Lecturer: Here is the problem. An F-type centre, an electron trapped at an oxygen vacancy in a model gate oxide, couples to one vibrational coordinate x. The ground-state potential is ½Mω²x², the excited one V(x) = E₀ + ½Mω²(x − d)². Assume M = 16 amu, ħω = 40 meV, E₀ = 3 eV and a Huang–Rhys factor S = Mω²d²/(2ħ) = 20. Take zero temperature, the Born–Oppenheimer approximation, weak light and a transition dipole independent of x. Find the packet's decay time and recurrence period, and the absorption band's centre and width.

Student: Why a packet? The golden rule gives stationary lines.

Lecturer: Start there. Expand the initial vibrational ground state ψ(0) in the excited-state vibrational levels |n⟩, with coefficients cₙ and energies Eₙ = E₀ + nħω measured from the initial level. The normalised line shape is

L(E) = Σ|cₙ|² δ(E − Eₙ).

The same state, moving in V, has the autocorrelation

A(t) = ⟨ψ(0)|ψ(t)⟩ = Σ|cₙ|² exp(−iEₙt/ħ).

Integrated over all times, exp[i(E − Eₙ)t/ħ] gives 2πħ δ(E − Eₙ), so

L(E) = (1/(2πħ)) ∫A(t) exp(iEt/ħ) dt.

Student: That still needs the coefficients.

Lecturer: The displaced oscillator's lowering operator acts on ψ(0) with eigenvalue −√S. Hence √(n + 1) cₙ₊₁ = −√S cₙ, and normalisation gives |cₙ|² = exp(−S) Sⁿ/n!. Summing the exponential series,

A(t) = exp{−iE₀t/ħ + S[exp(−iωt) − 1]}.

To second order in ωt in the exponent,

A(t) ≈ exp[−iĒt/ħ − ΔE²t²/(2ħ²)],

with Ē = E₀ + Sħω = 3.80 eV and ΔE = ħω√S = 179 meV. The decay time is τ = ħ/ΔE = 3.68 fs.

Student: Why should a short-time expansion cover the decay?

Lecturer: Because large S makes ωτ = 1/√S small, here 0.224. The packet starts on a steep slope, |V′(0)| = Mω²d = 3.13 eV/Å. Its position spread is sₓ = √(ħ/(2Mω)) = 0.0571 Å, and the product |V′(0)|sₓ equals ħω√S, our ΔE.

Student: But a Gaussian transforms into a Gaussian. You have lost the lines.

Lecturer: They come from the returns. A(t) exp(iE₀t/ħ) has period T = 2π/ω = 103 fs, so its Fourier series gives lines spaced 2πħ/T = ħω, with weights

|cₙ|² = (1/T) ∫A(t) exp(iEₙt/ħ) dt, from −T/2 to T/2.

For S ≫ 1, insert the Gaussian and extend the limits to infinity:

|cₙ|² ≈ [ħω/(ΔE√(2π))] exp[−(Eₙ − Ē)²/(2ΔE²)].

The initial decay thus fixes the envelope, centred at Ē with full width at half maximum ΔE√(8 ln 2) = 0.421 eV. For n = 20 it gives 0.0892, against the Poisson weight 0.0888.

Student: Suppose the centres differ. Do the lines survive?

Lecturer: Give E₀ a Gaussian distribution with an assumed standard deviation w = 30 meV. Averaging multiplies A(t) by exp[−w²t²/(2ħ²)]. The initial decay steepens slightly, ΔE becoming √(ΔE² + w²) = 181 meV, but |A(T)| falls from 1 to 1.5 × 10⁻⁵. With the recurrences suppressed, the model's lines merge into one smooth band.

Compare the exact Poisson weights, divided by the line spacing ħω and drawn as points, with the short-time Gaussian, both for S = 20, ħω = 40 meV and E₀ = 3 eV. The Gaussian captures the centre and width, but the exact weights are slightly skewed, peaking just below Ē = 3.80 eV and falling more slowly on the high-energy side. The full band for w = 30 meV follows the points closely: the spread of centres erases the lines and hardly changes their envelope.

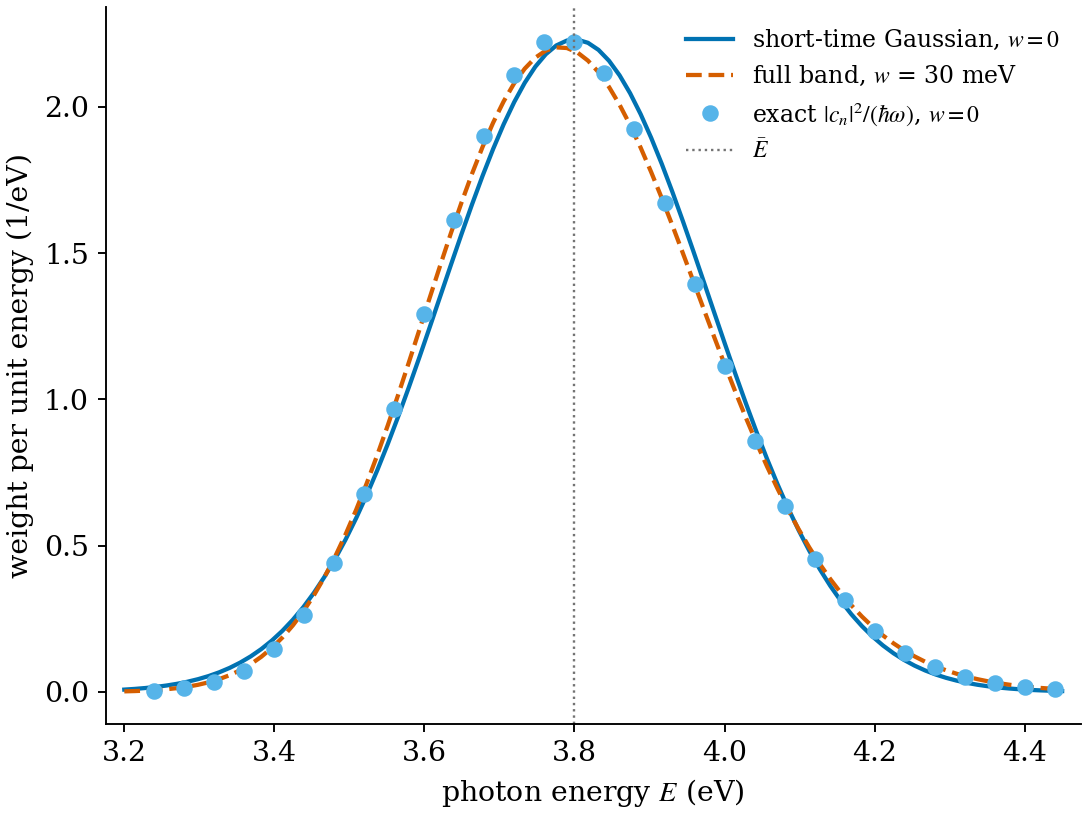

